PROBLEM

A graphene sheet between two hBN layers is doped until its Fermi energy lies close to half the energy of its G mode, the uniform optical vibration in which the two sublattices move against each other in the plane. Find how doping changes the frequency and the width of this mode.

Model data:
• Temperature: T = 10 K, and the limit T = 0 for comparison.
• Fermi energies, measured from the Dirac point: E_F = 0.090, 0.098 and 0.106 eV.
• Energy of the mode in the undoped sheet at T = 0: ħω₀ = 0.196 eV (assumed).
• Mass of a carbon atom: M = 12.011 amu.
• Lattice constant: a_L = 2.46 Å (assumed).
• Dirac velocity: v = 10⁶ m/s (assumed).
• Electron-phonon coupling: D = 8 eV/Å (assumed). It is the energy per unit relative displacement of the sublattices.

The hBN layers are assumed to open no gap and to add no scattering. The force constant of the lattice without the Dirac electrons' response is assumed independent of doping and temperature.

(a) Derive the shift and the width at T = 0, and evaluate the dimensionless coupling a.
(b) Evaluate both at T = 0 for the lowest and the highest of the three Fermi energies.
(c) At the middle value the T = 0 shift diverges. Find the shift and width there at 10 K.

Conventions: time dependence is exp(−iωt). The shift Δω is counted from the undoped sheet at T = 0. The width Γ is the full width at half maximum, so Γ = −2 Im ω. At nonzero temperature E_F denotes the chemical potential. Energies are converted to wavenumbers by dividing by hc.

SOLUTION

Step 1. Let the vibration move the electrons

Let u be the relative displacement of the two sublattices. For each spin and valley take

H = ħv(k_x σ_x + k_y σ_y) ± D u σ_y,

with opposite signs in the two valleys, each written in a suitable basis. At u = 0 the band energies are +E and −E, where E = ħvk.

Pause and predict: can a uniform vibration carry an electron from one k to another?

It cannot, because the perturbation has zero wavevector. Each k is therefore a separate two-level problem. If θ is the direction of k, the eigenvectors (1, ±e^{iθ})/√2 give σ_y the diagonal elements ±sin θ and off-diagonal elements of squared magnitude cos²θ.

Now linearise the equation iħ dρ/dt = [H, ρ] for the density matrix. The diagonal elements of σ_y commute with the equilibrium density matrix, so at ω ≠ 0 they produce no response. This is the non-adiabatic feature: the occupations within a band do not follow the vibration. The off-diagonal elements give, per unit of the amplitude ±Du,

δ⟨σ_y⟩ = cos²θ · F(E) · 4E / [(ħω)² − 4E²], with F(E) = f(−E) − f(E).

Here f is the Fermi function. Switching the perturbation on slowly replaces ħω by ħω + i0⁺.

Step 2. Add up the electrons

Two spins and two valleys give a factor 4, and the angular average of cos²θ is 1/2. With the cell area A = (√3/2)a_L², the response per unit cell is

χ(ω) = [A / (π(ħv)²)] ∫ F(E) · 4E² / [(ħω + i0⁺)² − 4E²] dE.

The integral runs from 0 to a fixed cutoff above |E_F|. The cutoff will drop out of the doping-induced change.

Step 3. Let the electrons push back

With the centre of mass at rest, the relative motion has reduced mass M/2 per cell. The electrons exert the force −D²χu, the valley sign entering squared. The equation of motion gives

ω² = ω_b² + 2D²χ(ω)/M,

where ω_b is the frequency without this response.

Pause and predict: what happens to ω_b when the doped sheet is compared with the undoped one?

It cancels. To first order in D², with χ evaluated at ω₀, the difference is 2ω₀Δω = 2D²Δχ/M. Multiplication by ħ/(2ω₀) gives

ħΔω = a · [π(ħv)²/A] · Re Δχ,

a = (ħ²D²/M) / [ħω₀ · π(ħv)²/A].

Put in the values, with their units:

ħ²D²/M = 0.0223 eV³
π(ħv)²/A = 26.0 eV²
a = 0.0223 eV³ / (0.196 eV × 26.0 eV²) = 0.00438

The units cancel, as a dimensionless coupling requires.

Step 4. Block transitions by doping

At T = 0, F(E) is 0 for E < |E_F| and 1 for E > |E_F|. Doping thus removes the part of the integral from 0 to |E_F|:

ħΔω = −a P∫ 4E² / [(ħω₀)² − 4E²] dE, from 0 to |E_F|,

where P denotes the principal value.

Pause and predict: as |E_F| grows from zero, does the mode first soften or stiffen?

For 2E < ħω₀ the integrand is positive, and the minus sign makes the shift negative. The mode softens. Once |E_F| exceeds ħω₀/2, each further blocked transition has 2E > ħω₀ and raises the frequency. The turning point is at |E_F| = ħω₀/2.

To integrate, write

−4E² / [(ħω₀)² − 4E²] = 1 − (ħω₀)² / [(ħω₀)² − 4E²].

The result is

ħΔω = a { |E_F| + (ħω₀/4) ln | (2|E_F| − ħω₀) / (2|E_F| + ħω₀) | }.

It vanishes at E_F = 0, as the chosen reference demands.

Step 5. Find the width

The real transitions are those with 2E = ħω₀. The i0⁺ in the denominator turns this resonance into an imaginary part of χ:

Im χ = −[A / (π(ħv)²)] · (πħω₀/4) · F(ħω₀/2).

Since Γ = −2 Im ω, the electron-hole contribution to the width is

ħΓ = (πaħω₀/2) [f(−ħω₀/2) − f(ħω₀/2)].

In the undoped sheet at T = 0 the square bracket is 1, and

ħΓ = 1.35 meV, or 10.9 cm⁻¹.

Pause and predict: what is this width at T = 0 when |E_F| > ħω₀/2?

It is zero. For positive E_F the final state is full, and for negative E_F the initial state is empty. In both cases the transition cannot occur.

Step 6. Evaluate the two sides at T = 0

For E_F = 0.090 eV:

ħΔω = 0.00438 × [0.090 eV + 0.0490 eV × (−3.16)]
= −0.283 meV, or −2.28 cm⁻¹.

This Fermi energy lies below ħω₀/2, so the width keeps its full value of 10.9 cm⁻¹.

For E_F = 0.106 eV:

ħΔω = 0.00438 × [0.106 eV + 0.0490 eV × (−3.24)]
= −0.231 meV, or −1.86 cm⁻¹.

Here the width is zero. The mode is softened on both sides of the turning point, but it has an electron-hole width on one side and none on the other.

Step 7. Treat the divergence with temperature

At E_F = 0.098 eV, 2E_F equals ħω₀. The logarithm then tends to minus infinity at T = 0.

Pause and predict: which energy will replace the vanishing distance |2E_F − ħω₀| inside the logarithm?

The thermal energy is the candidate: k_BT = 0.862 meV. To find its numerical factor, write the Fermi function as an average of sharp steps at energies ε, with weight

w(ε − E_F) = 1 / {4k_BT cosh²[(ε − E_F)/(2k_BT)]}.

Because χ is linear in F, the shift at temperature T is the T = 0 shift averaged over ε with the same weight.

At the middle Fermi energy, set ε = ħω₀/2 + k_BT x. The argument of the logarithm becomes

(k_BT/ħω₀)|x| / |1 + (k_BT/ħω₀)x|.

The ratio k_BT/ħω₀ is 0.00440. To leading order in this ratio the denominator is 1, and the term linear in x averages to zero. What remains is the average of ln|x|.

For x > 0 the weight has the expansion

1/[4cosh²(x/2)] = Σ (−1)ⁿ⁺¹ n exp(−nx), n = 1, 2, 3, …

Integrating term by term for s > 0 gives the average of |x|^s as 2Γ(1+s)η(s). In this expression Γ is the gamma function and η the Dirichlet eta function. Continue the result to s = 0 and differentiate there. With η(0) = 1/2 and η′(0) = (1/2)ln(π/2),

⟨ln|x|⟩ = ln(π/2) − γ = −0.126,

where γ is Euler's constant. The shift at the middle Fermi energy is therefore

ħΔω = a { ħω₀/2 + (ħω₀/4) [ln(πk_BT/(2ħω₀)) − γ] }.

Insert the values:

ħΔω = 0.00438 × [0.0980 eV + 0.0490 eV × (−5.55)]
= −0.762 meV, or −6.14 cm⁻¹.

Pause and predict: what fraction of the undoped width survives here?

At E_F = ħω₀/2 the upper state has f(ħω₀/2) = 1/2. The lower state is full to the accuracy of the printed figures, because ħω₀/k_BT = 227. Half the width remains:

ħΓ = 0.674 meV, or 5.43 cm⁻¹.

Step 8. Collect the results at 10 K

The shifts at the outer two Fermi energies follow from the same thermal average, integrated numerically.

E_F = 0.090 eV: shift −2.32 cm⁻¹, width 10.9 cm⁻¹
E_F = 0.098 eV: shift −6.14 cm⁻¹, width 5.43 cm⁻¹
E_F = 0.106 eV: shift −1.90 cm⁻¹, width 0.00101 cm⁻¹

At the outer two energies the thermal shifts differ from the T = 0 values by less than 3 percent. At the middle energy temperature replaces a divergence by a finite softening, which is larger than on either side.

The softening is deepest close to the Fermi energy at which the width falls through half its undoped value, ħω₀/2 = 0.0980 eV. Shift and width are plotted against E_F at T = 10 K, with ħω₀ = 0.196 eV and D = 8 eV/Å held fixed. Away from the vertical line the mode remains softened on both sides, while the width is full on the left and almost zero on the right.

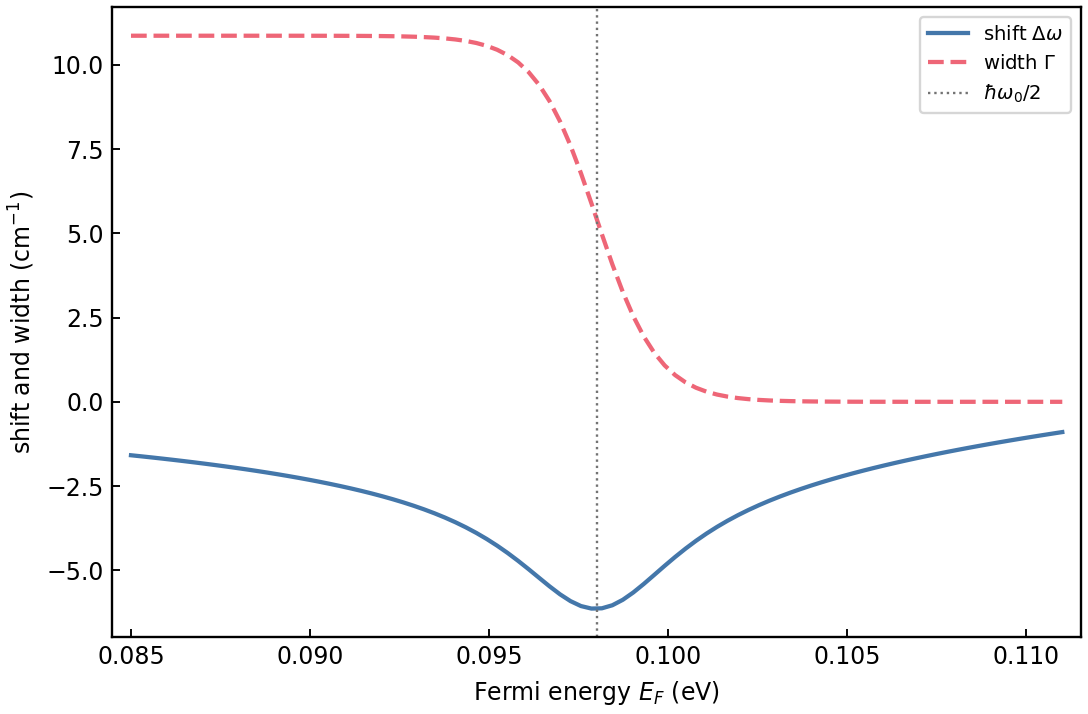

One last question: does the first-order shift disturb the resonance condition from which it was calculated?

The singular Fermi energy for a mode of energy ħω is ħω/2. Inserting the shifted frequency into this condition moves it by |ħΔω|/2 = 0.381 meV. That is less than k_BT = 0.862 meV, the energy scale of the thermal rounding.

The answers hold for the gapless Dirac model with a uniform vibration, no electron scattering, and first order in D² with the response evaluated at ω₀.